# Coupling ratio of a ring-shaped vertical floating gate

A floating gate shaped as a flat ring surrounds a vertical channel. The control gate faces the ring's outer wall and both of its flat faces. The coupling ratio $\alpha$ is the change of ring potential per unit change of control-gate potential, at fixed ring charge and fixed channel potential:

$$\alpha=\left(\frac{\partial V_F}{\partial V_G}\right)_{Q,\,V_C}=\frac{C_p}{C_p+C_t},$$

$$C_t=\frac{2\pi\varepsilon_t h}{\ln(r_1/r_c)},\qquad
C_p=2\pi\varepsilon_b\left[\frac{h}{\ln(r_g/r_2)}+\frac{r_2^2-r_1^2}{t_b}\right].$$

This page derives the result twice, first from the potential and then from the electric flux. It then lists what each route assumes and applies the formula to a model cell with an Al2O3 interpoly layer.

## Geometry and conventions

SI units are used, and $\ln$ is the natural logarithm. Cylindrical coordinates $(r,z)$ have their axis along the channel, with $z=0$ at the ring's mid-height. The permittivities $\varepsilon_t=\kappa_t\varepsilon_0$ and $\varepsilon_b=\kappa_b\varepsilon_0$ are absolute; $\kappa_t$ and $\kappa_b$ are relative.

There are three conductors:

- **Channel:** the surface $r=r_c$, at potential $V_C$.
- **Ring:** the body $r_1<r<r_2$, $|z|<h/2$, at potential $V_F$, with net charge $Q$.
- **Control gate:** the wall $r=r_g$, $|z|<h/2$, and two annular plates at $|z|=h/2+t_b$, $r_1<r<r_2$, all at potential $V_G$.

Four dielectric gaps separate them:

| Gap | Region | Permittivity along the field |
|---|---|---|
| tunnel | $r_c<r<r_1$, $\lvert z\rvert<h/2$ | $\varepsilon_t$ |
| side | $r_2<r<r_g$, $\lvert z\rvert<h/2$ | $\varepsilon_b$ |
| upper and lower face | $r_1<r<r_2$, $h/2<\lvert z\rvert<h/2+t_b$ | $\varepsilon_b$ |

Neglecting edge fringes means the following premise: no electric displacement crosses the open edges of a gap. Each gap is then a closed field problem with two conducting boundaries and insulating edges. The four gaps together cover the whole surface of the ring, so the charges facing them add up to $Q$.

The tunnel dielectric is isotropic. The interpoly layer may be anisotropic, provided that the local surface normal is a principal axis of its permittivity tensor, with principal value $\varepsilon_b$. Both tensors are symmetric and positive definite, and they do not depend on the field. The dielectrics carry no charge in the derivations; fixed charge is added afterwards.

## Derivation A: potentials and charge balance

The plan is to solve for the potential in each gap, read off the charge on the ring, and require that the charges sum to $Q$.

### Tunnel gap

Try a potential that depends on $r$ alone. Its displacement is radial, so nothing crosses the edges at $z=\pm h/2$. The condition $\nabla\cdot\mathbf D=0$ becomes

$$\frac1r\frac{d}{dr}\left(r\,\varepsilon_t\frac{d\varphi}{dr}\right)=0 .$$

Hence $r\,d\varphi/dr$ is constant, and the boundary values $V_C$ at $r_c$ and $V_F$ at $r_1$ give

$$\varphi(r)=V_C+(V_F-V_C)\frac{\ln(r/r_c)}{\ln(r_1/r_c)} .$$

This is the sole solution. The difference $u$ of two solutions vanishes on both conductors and has no flux through the edges. Integration by parts then gives $\int\nabla u\cdot\varepsilon\cdot\nabla u\,dV=0$. Because $\varepsilon$ is positive definite, $u$ is constant, and its boundary value makes it zero. The same argument holds in the other gaps.

The normal that points out of the ring into this gap is $-\hat{\mathbf r}$. The surface charge density on the inner wall is the displacement along that normal:

$$\sigma_t=\varepsilon_t\left.\frac{d\varphi}{dr}\right|_{r_1}
=\frac{\varepsilon_t(V_F-V_C)}{r_1\ln(r_1/r_c)} .$$

Multiplication by the wall area $2\pi r_1h$ cancels $r_1$:

$$Q_t=\frac{2\pi\varepsilon_t h}{\ln(r_1/r_c)}(V_F-V_C)=C_t(V_F-V_C).$$

### Side gap

The same equation with $\varepsilon_b$, and with boundary values $V_F$ at $r_2$ and $V_G$ at $r_g$, gives

$$\varphi(r)=V_F+(V_G-V_F)\frac{\ln(r/r_2)}{\ln(r_g/r_2)} .$$

The normal out of the ring is now $+\hat{\mathbf r}$, so $\sigma_s=-\varepsilon_b\,d\varphi/dr$ at $r_2$. With the wall area $2\pi r_2h$ this becomes

$$Q_s=C_s(V_F-V_G),\qquad C_s=\frac{2\pi\varepsilon_b h}{\ln(r_g/r_2)} .$$

### Face gaps

Let $s$ be the distance from a flat face, with $0<s<t_b$. The potential

$$\varphi(s)=V_F+(V_G-V_F)\frac{s}{t_b}$$

has a constant axial displacement. It therefore satisfies $\nabla\cdot\mathbf D=0$ and sends no flux through the edges at $r_1$ and $r_2$. The charge density is $\varepsilon_b(V_F-V_G)/t_b$, and each face has the area $\pi(r_2^2-r_1^2)$. One face thus has the capacitance

$$C_f=\frac{\pi\varepsilon_b(r_2^2-r_1^2)}{t_b},$$

and the two faces together carry $2C_f(V_F-V_G)$. The factor 2 from the two faces gives the term the same prefactor $2\pi\varepsilon_b$ as the side wall.

### Charge balance

With $C_p=C_s+2C_f$, the total ring charge is

$$Q=C_t(V_F-V_C)+C_p(V_F-V_G).$$

Solving for the ring potential gives

$$V_F=\frac{C_pV_G+C_tV_C+Q}{C_p+C_t}.$$

The derivative with respect to $V_G$ at fixed $Q$ and $V_C$ is $C_p/(C_p+C_t)$, which is the stated result.

## Derivation B: reciprocity and least flux energy

This route solves no equation for the potential. It first turns the coupling ratio into a fraction of flux, then finds how the flux divides by minimising its energy.

### Coupling ratio as a flux fraction

Take two states of the same cell, unprimed and primed. In each gap $\nabla\cdot\mathbf D'=0$, and no displacement crosses the edges. Integration by parts, with $\mathbf E=-\nabla\varphi$, leaves contributions from the conductors:

$$\int\mathbf E\cdot\mathbf D'\,dV=\sum_iV_iQ_i' .$$

Here $Q_i'$ is the charge on conductor $i$ that faces the gaps. Since the permittivity tensor is symmetric, $\mathbf E\cdot\mathbf D'=\mathbf E'\cdot\mathbf D$, and therefore

$$\sum_iV_iQ_i'=\sum_iV_i'Q_i .$$

This is Green's reciprocity theorem for the cell. Apply it to these two states:

1. **Unprimed:** the channel is at zero, the control gate at $V$, and the ring is uncharged. By linearity and the definition of $\alpha$, the ring is at $\alpha V$.
2. **Primed:** the channel and control gate are at zero, and the ring holds charge $q$. A flux $q_p$ runs from the ring to the control gate, whose charge is therefore $-q_p$.

On the right-hand side, the two grounded conductors have $V_i'=0$ and the ring has $Q_i=0$, so the sum vanishes. The left-hand side is $\alpha Vq-Vq_p$. Hence

$$\alpha=\frac{q_p}{q}.$$

The coupling ratio is the fraction of the ring's flux that ends on the control gate when all other conductors are grounded.

### The true flux has the least energy

Let $\mathbf D_0$ be the true displacement in the primed state. Consider any other field $\mathbf D=\mathbf D_0+\mathbf d$ that is divergence-free, has no flux through the edges, and carries the same total flux $q$ out of the ring. Its energy is

$$U[\mathbf D]=\frac12\int\mathbf D\cdot\varepsilon^{-1}\cdot\mathbf D\,dV .$$

The term linear in $\mathbf d$ is $\int\mathbf E_0\cdot\mathbf d\,dV$. By the integration above, it equals the ring potential times the net flux of $\mathbf d$ out of the ring, because the other conductors are at zero. That net flux is zero. What remains is

$$U[\mathbf D]=U[\mathbf D_0]+\frac12\int\mathbf d\cdot\varepsilon^{-1}\cdot\mathbf d\,dV .$$

The last term is positive unless $\mathbf d=0$. The true field is therefore the unique minimiser, which is Thomson's theorem for this cell.

### Least energy in one gap

Let a flux $q_t$ cross the tunnel gap. The field is divergence-free and nothing leaves through the edges, so the same flux crosses every coaxial cylinder in the gap. A cylinder of radius $r$ has the area $2\pi rh$. The Cauchy–Schwarz inequality on that cylinder gives

$$\int D_r^2\,dA\ \ge\ \frac{q_t^2}{2\pi rh},$$

with equality when $D_r$ is uniform over the cylinder. Components of $\mathbf D$ along the cylinder add positive energy. Integration over $r$ yields

$$U_t\ \ge\ \frac{q_t^2}{2}\int_{r_c}^{r_1}\frac{dr}{2\pi\varepsilon_t rh}
=\frac{q_t^2}{2}\,S_t,\qquad
S_t=\frac{\ln(r_1/r_c)}{2\pi\varepsilon_t h}.$$

The radial field of magnitude $|q_t|/(2\pi rh)$ is divergence-free and reaches this bound. The coefficient $S_t$ is the elastance of the gap.

In the side gap the normal is a principal axis, so the energy density is at least $D_r^2/(2\varepsilon_b)$. The same steps give

$$S_s=\frac{\ln(r_g/r_2)}{2\pi\varepsilon_b h}.$$

In a face gap the flux crosses planes of constant area $\pi(r_2^2-r_1^2)$ over the length $t_b$, so that

$$S_f=\frac{t_b}{\pi\varepsilon_b(r_2^2-r_1^2)}.$$

### Least energy over the division of flux

Let $q_s$ be the side flux, and let $q_u$ and $q_l$ be the fluxes through the upper and lower face gaps. It remains to minimise

$$U=\tfrac12\left(S_tq_t^2+S_sq_s^2+S_fq_u^2+S_fq_l^2\right)$$

subject to $q_t+q_s+q_u+q_l=q$. With a Lagrange multiplier $\lambda$, stationarity requires

$$S_tq_t=S_sq_s=S_fq_u=S_fq_l=\lambda .$$

All coefficients are positive, so $U$ is strictly convex and this point is its minimum. Each flux is $\lambda$ divided by its elastance. The fraction that reaches the control gate is

$$\frac{q_s+q_u+q_l}{q}=\frac{1/S_s+2/S_f}{1/S_t+1/S_s+2/S_f}.$$

Inserting the elastances gives $1/S_t=C_t$ and $1/S_s+2/S_f=C_p$. Together with $\alpha=q_p/q$ this is again

$$\alpha=\frac{C_p}{C_p+C_t}.$$

## What each route assumes

**Both routes** use these premises:

- No displacement crosses the open edges of the gaps.
- The channel surface, the ring and the control gate are equipotentials.
- The permittivities do not depend on the field, and the surface normal is a principal axis in the interpoly layer.
- The ring charge stays fixed while $V_G$ changes.

**Derivation A** also uses Gauss's law at the ring surface and a trial potential in each gap, whose uniqueness follows from a positive definite permittivity. It does not compare two states of the cell. Its product is the full relation between $V_F$, $V_G$, $V_C$ and $Q$.

**Derivation B** also uses the symmetry of the permittivity tensor, for reciprocity, and its positive definiteness, for the energy minimum. It needs no trial potential. Its product is the coupling ratio as a flux fraction.

**Fixed charge in the dielectrics** leaves $\alpha$ unchanged. In Derivation A it adds to each potential a part that does not depend on the conductor voltages, and this part drops out of the derivative. In Derivation B the unprimed state is replaced by the difference between two states with the same fixed charge, and that difference contains none.

## Worked cell with an Al2O3 interpoly layer

The model interpoly layer is corundum, with an assumed texture: its $c$ axis lies along the local surface normal at the outer wall and at both faces. The field then runs parallel to $c$ in all interpoly gaps. The static dielectric constant in that direction is $\kappa_b=$ 11.614 (compiled value, Stokey 2021, temperature not stated). The tunnel dielectric is a model layer with an assumed $\kappa_t=$ 4. The interpoly layer has the same thickness on the wall and on the faces, so $r_g=r_2+t_b$.

| Quantity | Value |
|---|---|
| channel radius $r_c$ | 40 nm |
| inner ring radius $r_1$ | 48 nm |
| outer ring radius $r_2$ | 78 nm |
| ring height $h$ | 30 nm |
| interpoly thickness $t_b$ | 12 nm |
| gate-wall radius $r_g$ | 90 nm |

The formulas give:

| Result for the model cell | Value |
|---|---|
| tunnel capacitance $C_t$ | 3.66 × 10⁻¹⁷ F |
| side capacitance $C_s$ | 1.35 × 10⁻¹⁶ F |
| both faces, $2C_f$ | 2.04 × 10⁻¹⁶ F |
| total $C_p$ | 3.39 × 10⁻¹⁶ F |
| coupling ratio $\alpha$ | 0.903 |

In this cell the two faces contribute more capacitance than the outer wall. Two changes to the model show where the coupling comes from:

- With the face terms removed, the ratio falls to 0.787.
- With the faces kept and $\kappa_b$ set equal to $\kappa_t$, it falls to 0.761.

## Consequences for cell design

### Ring height

The coupling ratio increases with the quotient

$$\frac{C_p}{C_t}=\frac{\varepsilon_b}{\varepsilon_t}\ln\frac{r_1}{r_c}
\left[\frac{1}{\ln(r_g/r_2)}+\frac{r_2^2-r_1^2}{h\,t_b}\right].$$

The wall term does not depend on $h$, while the face term falls as $1/h$. At fixed radii and interpoly thickness, a shorter ring therefore has a larger $\alpha$. For $h\to\infty$ the ratio tends to its value without faces.

### Curvature

Take equal permittivities and equal radial gaps $t$, and omit the faces. Then

$$\alpha=\frac{\ln(1+t/r_c)}{\ln(1+t/r_c)+\ln(1+t/r_2)}>\frac12,$$

because $r_2>r_c$. The cylindrical shape favours the control gate even without a difference in material.

### Threshold shift

Set $V_C=0$ and assume that the cell turns on at a fixed ring potential $V^*$. The charge balance gives the gate voltage at turn-on:

$$V_{th}=\frac{V^*}{\alpha}-\frac{Q}{C_p}.$$

Adding $N$ electrons changes $Q$ by $-Ne$ and raises the threshold by

$$\Delta V_{th}=\frac{Ne}{C_p}.$$

In the model cell one electron shifts the threshold by 0.473 mV, and a shift of 3 V takes 6350 electrons. Raising $C_p$ at fixed $C_t$ increases the coupling but reduces the shift per electron.

### Tunnel field during programming

Start from an uncharged ring with $V_C=0$. After a threshold shift $\Delta V_{th}$ the ring charge is $-C_p\Delta V_{th}$, so

$$V_F=\alpha\,(V_G-\Delta V_{th}).$$

From the tunnel potential of Derivation A, the field magnitude at the channel is

$$|E(r_c)|=\frac{|V_F|}{r_c\ln(r_1/r_c)}.$$

It exceeds the field at the ring's inner wall by the factor $r_1/r_c$. At $V_G=$ 8 V the model cell starts with $V_F=$ 7.22 V and a channel-side field of 0.990 V/nm. After the shift of 3 V these values are 4.51 V and 0.619 V/nm.

## Exercises

**1. One covered face.** The control gate is removed from the upper face, and no flux leaves that face. Find the coupling ratio of the model cell.

*Solution.* One face gap drops out of the charge balance, so $C_p$ becomes $C_s+C_f$. The ratio is

$$\alpha=\frac{C_s+C_f}{C_s+C_f+C_t},$$

which equals 0.866.

**2. Thickness for a set ratio.** Both faces are covered, and $r_g=r_2+t_b$. Find the interpoly thickness at which the model cell has $\alpha=$ 0.8.

*Solution.* Rearranging the coupling ratio gives $C_p=C_t\,\alpha/(1-\alpha)$, or

$$\kappa_b\left[\frac{h}{\ln(1+t_b/r_2)}+\frac{r_2^2-r_1^2}{t_b}\right]
=\frac{\alpha}{1-\alpha}\,\frac{\kappa_t h}{\ln(r_1/r_c)} .$$

Both terms on the left decrease strictly from infinity to zero as $t_b$ grows, so there is one positive root. It lies at $t_b=$ 28.8 nm.

How thick can the interpoly layer be before the coupling ratio falls below 0.8, and how much do the covered faces help? The plot shows $\alpha$ against $t_b$ for two, one and no covered faces, with $r_g=r_2+t_b$ and with $r_c$, $r_1$, $r_2$, $h=$ 30 nm and both permittivities held at the values of the model cell. All three curves fall as the layer thickens, and with fewer covered faces the set ratio is reached at a smaller thickness.

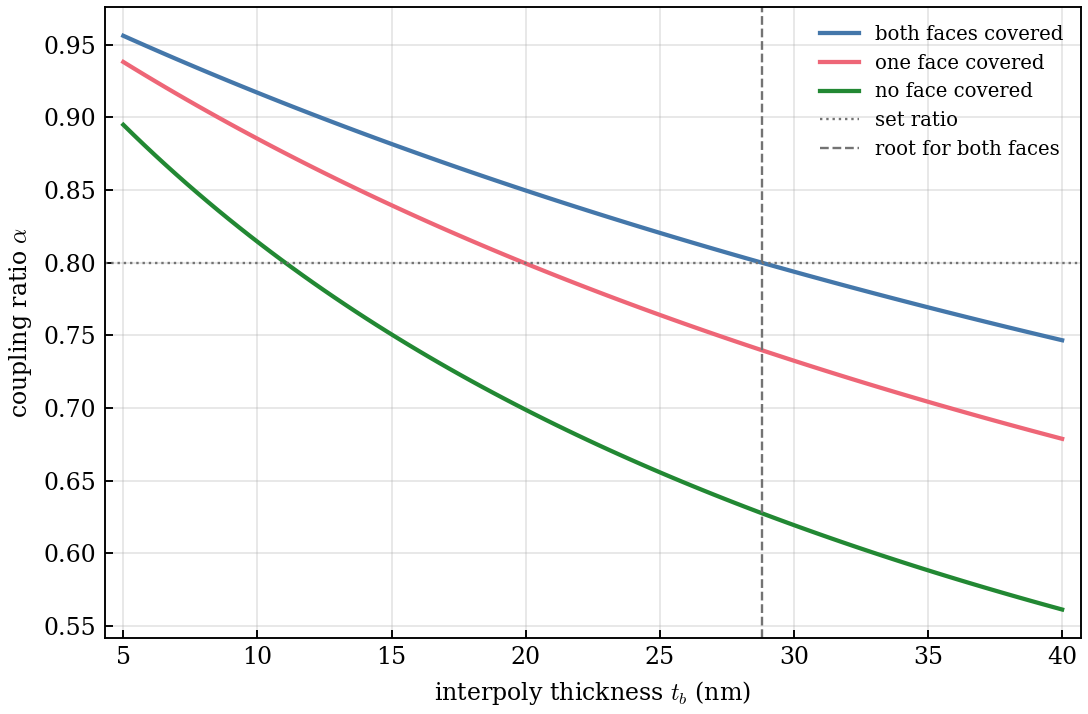

